## Voltage available at the gap for source-side injection

In a split-gate cell, a select channel and a storage channel lie in series, with a short gap between them. During programming, electrons enter from the bit line, pass under the select gate, cross the gap, pass under the floating gate and leave through the source line, which is held at a high potential. The source line is therefore the drain of the electron flow. Two potentials bound the gap region: that of the end of the select channel and that of the near edge of the storage channel. This section derives both from the current and the terminal voltages.

### Premises and conventions

All potentials refer to the grounded body. The bit line is at $V_B$, the source line at $V_D>V_B$, and the near edge of the storage channel at $V_{gap}$. The current $I>0$ is the magnitude of the steady current; electrons flow from $V_B$ towards $V_D$.

1. Both channels are n-type and obey the gradual-channel model with drift alone, constant mobility and constant threshold voltage. The depletion charge per area is constant along each channel.
2. The select gate at $V_W$ has the overdrive $U_S=V_W-V_{T,S}$. The floating gate at $V_F$ has the overdrive $U_F=V_F-V_{T,F}$. Both overdrives refer to ground, not to the local channel potential.
3. Where the channel potential $V$ lies below the overdrive $U$, the mobile electron charge per area has the magnitude $C'(U-V)$, with $C'$ the gate capacitance per area. Where $V\ge U$, the model sets this charge to zero.
4. A pinched-off section transmits the current that reaches it. Its length is neglected in the length of the channel from which it grows, and its mobile charge is neglected in the charge balance of the floating gate.
5. The current injected into the floating gate is left out of the current balance, so the same $I$ flows through both channels. The stored charge is treated as fixed while the potentials are calculated.

The select channel is to be saturated. The storage channel may be in triode operation, $V_D<U_F$, or saturated, $V_D\ge U_F$. Both cases are needed, because $U_F$ is set by capacitive coupling and can lie on either side of $V_D$.

### Current in the storage channel

Let $y$ run from $0$ at the gap to $L$ at the source-line end, and let $W$ be the channel width. The potential rises with $y$, so electrons drift towards larger $y$ with speed $\mu\,dV/dy$. The current magnitude is width times charge per area times speed:

$$
I=W\mu C'(U_F-V)\frac{dV}{dy}.
$$

In steady operation $I$ does not depend on $y$. In the triode case, inversion charge is present up to the source line, and the potential runs from $V_{gap}$ to $V_D$. Integration over the channel gives

$$
IL=W\mu C'\int_{V_{gap}}^{V_D}(U_F-V)\,dV .
$$

With the transconductance parameter

$$
k_F=\mu C'\frac{W}{L},
$$

the integral becomes

$$
I=\frac{k_F}{2}\left[(U_F-V_{gap})^2-(U_F-V_D)^2\right],\qquad V_D<U_F .
$$

If $V_D\ge U_F$, the inversion charge falls to zero at $V=U_F$. The inverted part of the channel then ends at that potential, and the remaining voltage $V_D-U_F$ lies across the pinched-off section. By premise 4 the inverted length is still $L$. The upper limit of the integral is now $U_F$, and

$$
I=\frac{k_F}{2}(U_F-V_{gap})^2,\qquad V_D\ge U_F .
$$

The two cases combine when the overdrive left at the far end of the inverted channel is written as

$$
b=\max(U_F-V_D,\,0).
$$

The maximum expresses premise 3: the mobile charge cannot become negative. With $a=U_F-V_{gap}$ for the overdrive at the gap edge, both cases read

$$
I=\frac{k_F}{2}(a^2-b^2).
$$

### The potential at the storage edge

Solving for $a^2$ gives

$$
a^2=b^2+\frac{2I}{k_F}.
$$

Electrons enter an inverted channel at the gap edge, so $a>0$ and the positive root applies. Hence

$$
\boxed{V_{gap}=U_F-\sqrt{\left[\max(U_F-V_D,0)\right]^2+\frac{2I}{k_F}}}
$$

In the triode case this is

$$
V_{gap}=U_F-\sqrt{(U_F-V_D)^2+\frac{2I}{k_F}},\qquad V_D<U_F,
$$

and in the saturated case

$$
V_{gap}=U_F-\sqrt{\frac{2I}{k_F}},\qquad V_D\ge U_F .
$$

The expressions agree at $V_D=U_F$, so $V_{gap}$ is continuous there.

The voltage lost along the inverted part of the storage channel is $a-b$. Multiplying and dividing by $a+b$ gives

$$
a-b=\frac{a^2-b^2}{a+b}=\frac{2I/k_F}{a+b}.
$$

This is positive for $I>0$. Since $U_F-b=\min(U_F,V_D)$, the storage edge lies below the smaller of $U_F$ and $V_D$:

$$
V_{gap}=\min(U_F,V_D)-\frac{2I/k_F}{a+b}.
$$

As $I$ tends to zero, $V_{gap}$ tends to $\min(U_F,V_D)$. The floating-gate overdrive thus limits the transfer of the source-line voltage to the gap.

At fixed $U_F$, differentiation of the triode result gives

$$
\frac{\partial V_{gap}}{\partial V_D}=\frac{U_F-V_D}{a}=\frac{b}{a},
\qquad
\frac{\partial V_{gap}}{\partial I}=-\frac{1}{k_Fa}.
$$

The first derivative lies between zero and one and vanishes as $V_D$ approaches $U_F$ from below. Beyond that point, a higher source-line voltage raises $V_{gap}$ through its effect on $U_F$ alone.

Every curve becomes flat at $V_D=U_F$, where the storage channel saturates. Plotted is the boxed result for $V_{gap}/U_F$ against $V_D/U_F$ at fixed $U_F$, in the limit $I\to0$ and for $2I/(k_FU_F^2)$ equal to 0.01 and 0.1. A larger current lowers the plateau and makes the approach to it more gradual.

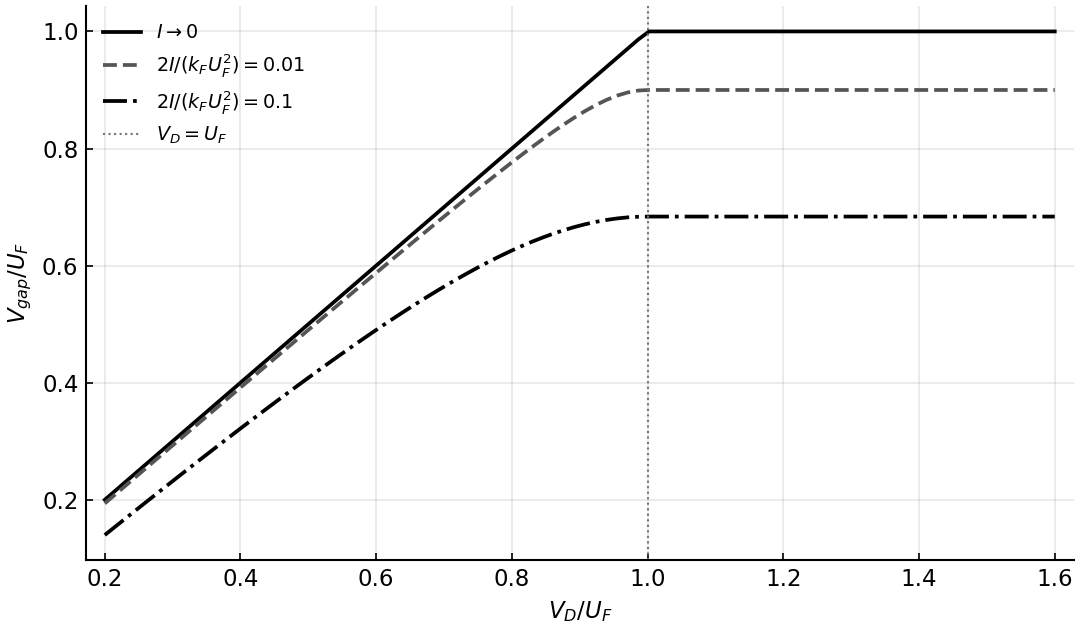

### The select side and the voltage across the gap

The same integration applies to the select channel, with the parameter $k_S$. Its low-potential end is at $V_B<U_S$. In saturation its inversion charge vanishes at the potential $U_S$, so

$$
I=\frac{k_S}{2}(U_S-V_B)^2 .
$$

If the current is prescribed, the bit-line potential follows from the root with $V_B<U_S$:

$$
V_B=U_S-\sqrt{\frac{2I}{k_S}} .
$$

The select channel thus delivers electrons at the potential $U_S$, while the storage channel receives them at $V_{gap}$. The voltage available between these two points is

$$
\Delta V=V_{gap}-U_S .
$$

This difference extends over the pinched-off end of the select channel and the gap together. An electron that crosses this region without scattering gains the kinetic energy $q\Delta V$, where $q$ is the elementary charge.

Saturation of the select channel requires $V_{gap}\ge U_S$, or $\Delta V\ge0$. Inserting $V_{gap}$ and squaring, which is permitted for $U_F\ge U_S$, turns this into a limit on the current at given $U_F$:

$$
I\le\frac{k_F}{2}\left[(U_F-U_S)^2-b^2\right].
$$

The squared bracket must itself be non-negative, which requires $U_S\le\min(U_F,V_D)$.

The operating point is also unique for fixed gate overdrives and terminal voltages. Let $V$ be a trial potential of the storage edge between $V_B$ and $\min(U_F,V_D)$, with $V_B$ below that minimum. The select channel would carry

$$
i_S(V)=\frac{k_S}{2}\left[(U_S-V_B)^2-\left(\max(U_S-V,0)\right)^2\right],
$$

and the storage channel would carry

$$
i_F(V)=\frac{k_F}{2}\left[(U_F-V)^2-b^2\right].
$$

As $V$ rises, $i_S$ never falls, whereas $i_F$ falls strictly. At $V=V_B$, $i_S$ is zero and $i_F$ is positive. At $V=\min(U_F,V_D)$, $i_F$ is zero and $i_S$ is positive. The continuous curves therefore cross once. If the boxed expression gives $V_{gap}\ge U_S$, it identifies that crossing.

### Charge under the floating gate

The value of $U_F$ follows from the charge on the floating gate. Part of that charge images the mobile electrons in the storage channel, so their total charge is needed first.

Integrating the drift equation from the gap to position $y$ gives

$$
a^2-(U_F-V(y))^2=(a^2-b^2)\frac{y}{L},
$$

and therefore

$$
V(y)=U_F-\sqrt{a^2-(a^2-b^2)\frac{y}{L}} .
$$

Let $C_{ch}=WLC'$ be the capacitance between floating gate and channel. The magnitude of the mobile charge is

$$
Q_{ch}=WC'\int_0^L(U_F-V)\,dy .
$$

Substitute $u=U_F-V$. The drift equation gives $dy=-(W\mu C'/I)\,u\,du$, and $u$ runs from $a$ to $b$. Reversing the limits removes the minus sign:

$$
Q_{ch}=\frac{W^2\mu C'^2}{I}\int_b^a u^2\,du
=\frac{W^2\mu C'^2}{3I}(a^3-b^3).
$$

Insertion of $I=W\mu C'(a^2-b^2)/(2L)$ and division of the numerator and denominator by $a-b$ yield

$$
Q_{ch}=\frac{2}{3}C_{ch}\,\frac{a^2+ab+b^2}{a+b}.
$$

In saturation $b=0$ and $a=\sqrt{2I/k_F}$, so

$$
Q_{ch}=\frac{2}{3}C_{ch}\sqrt{\frac{2I}{k_F}} .
$$

### Coupling from the source line

Let $C_S$ be the capacitance from the floating gate to the source line and to any electrode tied to it. Let $C_W$ be the capacitance to the select gate. Apart from the channel and its depletion layer, no other electrode couples to the floating gate in this model. If $Q_F$ is the floating-gate charge and $Q_{dep}$ the magnitude of the depletion charge that it images, the charge balance is

$$
Q_F=C_S(V_F-V_D)+C_W(V_F-V_W)+Q_{dep}+Q_{ch}.
$$

The depletion charge is constant by premise 1. It can be joined to the stored charge by writing $Q_0=Q_F-Q_{dep}$. With $C_\Sigma=C_S+C_W$ and $V_F=U_F+V_{T,F}$, the balance becomes

$$
U_F+\frac{Q_{ch}}{C_\Sigma}=V_*,\qquad
V_*=\frac{C_SV_D+C_WV_W+Q_0}{C_\Sigma}-V_{T,F}.
$$

The quantity $V_*$ contains terminal voltages, stored charge and device parameters, but no unknown channel potential.

At fixed $I$ and $V_D$, the left side rises strictly with $U_F$. In saturation this is clear, because $Q_{ch}$ is constant. In triode operation, $a$ and $b$ both rise with $U_F$, and

$$
\frac{\partial}{\partial a}\frac{a^2+ab+b^2}{a+b}=\frac{a(a+2b)}{(a+b)^2}>0 .
$$

The expression is symmetric in $a$ and $b$, so its derivative with respect to $b$ is positive as well. Hence there is one solution for $U_F$. Evaluating the left side at the boundary $U_F=V_D$ shows that the storage channel is saturated when

$$
V_*\le V_D+\frac{2C_{ch}}{3C_\Sigma}\sqrt{\frac{2I}{k_F}} .
$$

In that case the solution is explicit:

$$
U_F=V_*-\frac{2C_{ch}}{3C_\Sigma}\sqrt{\frac{2I}{k_F}} .
$$

Subtracting the overdrive at the gap edge gives

$$
V_{gap}=V_*-\left(1+\frac{2C_{ch}}{3C_\Sigma}\right)\sqrt{\frac{2I}{k_F}} .
$$

The term one in the bracket is the voltage along the inverted channel. The other term is the lowering of the floating-gate potential by the mobile channel charge. At fixed current, select-gate voltage and stored charge, the source-line voltage acts through the coupling ratio:

$$
\frac{\partial V_{gap}}{\partial V_D}=\frac{C_S}{C_\Sigma}.
$$

### Effect of the injected charge

When $N$ electrons have been added to the floating gate, $Q_0$ has changed by $-qN$. If the storage channel was saturated at the start and the voltages $V_D$ and $V_W$ and the current are held, $U_F$ falls and the channel stays saturated. The available voltage then falls linearly:

$$
\Delta V(N)=\Delta V(0)-\frac{qN}{C_\Sigma}.
$$

The select channel reaches the edge of saturation when $\Delta V=0$, at

$$
N_0=\frac{C_\Sigma\,\Delta V(0)}{q}.
$$

Beyond $N_0$ the premise of a saturated select channel no longer holds at the prescribed current and select-gate voltage.

### Numerical illustration

Consider a model split-gate cell programmed at a current of 10⁻⁶ A with 9 V on the coupled source line. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Select-gate voltage $V_W$ | 1.5 V |
| Select threshold $V_{T,S}$ | 0.8 V |
| Storage threshold $V_{T,F}$ | 0.7 V |
| Select parameter $k_S$ | 10⁻⁴ A/V² |
| Relative permittivity of the gate dielectric | 3.9 |
| Dielectric thickness under the floating gate | 9 nm |
| Storage-channel width $W$ | 100 nm |
| Storage-channel length $L$ | 150 nm |
| Mobility $\mu$ | 300 cm²/(V s) |
| Capacitance ratio $C_S/C_{ch}$ | 3.5 |
| Capacitance ratio $C_W/C_{ch}$ | 0.6 |
| Initial charge $Q_0/q$ | 0 |

The capacitance per area is the dielectric permittivity divided by the thickness. It gives $k_F=\mu C'W/L$ = 7.67 × 10⁻⁵ A/V². The overdrive needed to carry the current in saturation is $\sqrt{2I/k_F}$ = 0.161 V.

The charge balance gives $V_*$ = 7.20 V. This satisfies the condition for a saturated storage channel, and the explicit solution is $U_F$ = 7.18 V. It lies below the source-line voltage, so $b=0$ and

$$
V_{gap}=U_F-\sqrt{\frac{2I}{k_F}} .
$$

The storage edge of the gap is therefore at 7.01 V.

On the select side, $U_S$ = 0.700 V, and the prescribed current requires a bit-line potential of 0.559 V. Since $V_{gap}>U_S$, the select channel is saturated as required. The voltage between bit line and source line divides as follows:

| Section | Voltage in V |
|---|---|
| Inverted select channel, $U_S-V_B$ | 0.141 |
| Select pinch-off and gap, $V_{gap}-U_S$ | 6.31 |
| Inverted storage channel, $U_F-V_{gap}$ | 0.161 |
| Storage pinch-off, $V_D-U_F$ | 1.82 |
| Total, $V_D-V_B$ | 8.44 |

At the start of programming, the model cell thus has $\Delta V$ = 6.31 V available for source-side injection. Each added electron lowers this voltage by $q/C_\Sigma$ = 0.679 mV. At the held current and voltages, the select channel would reach the edge of saturation after $N_0$ = 9300 added electrons.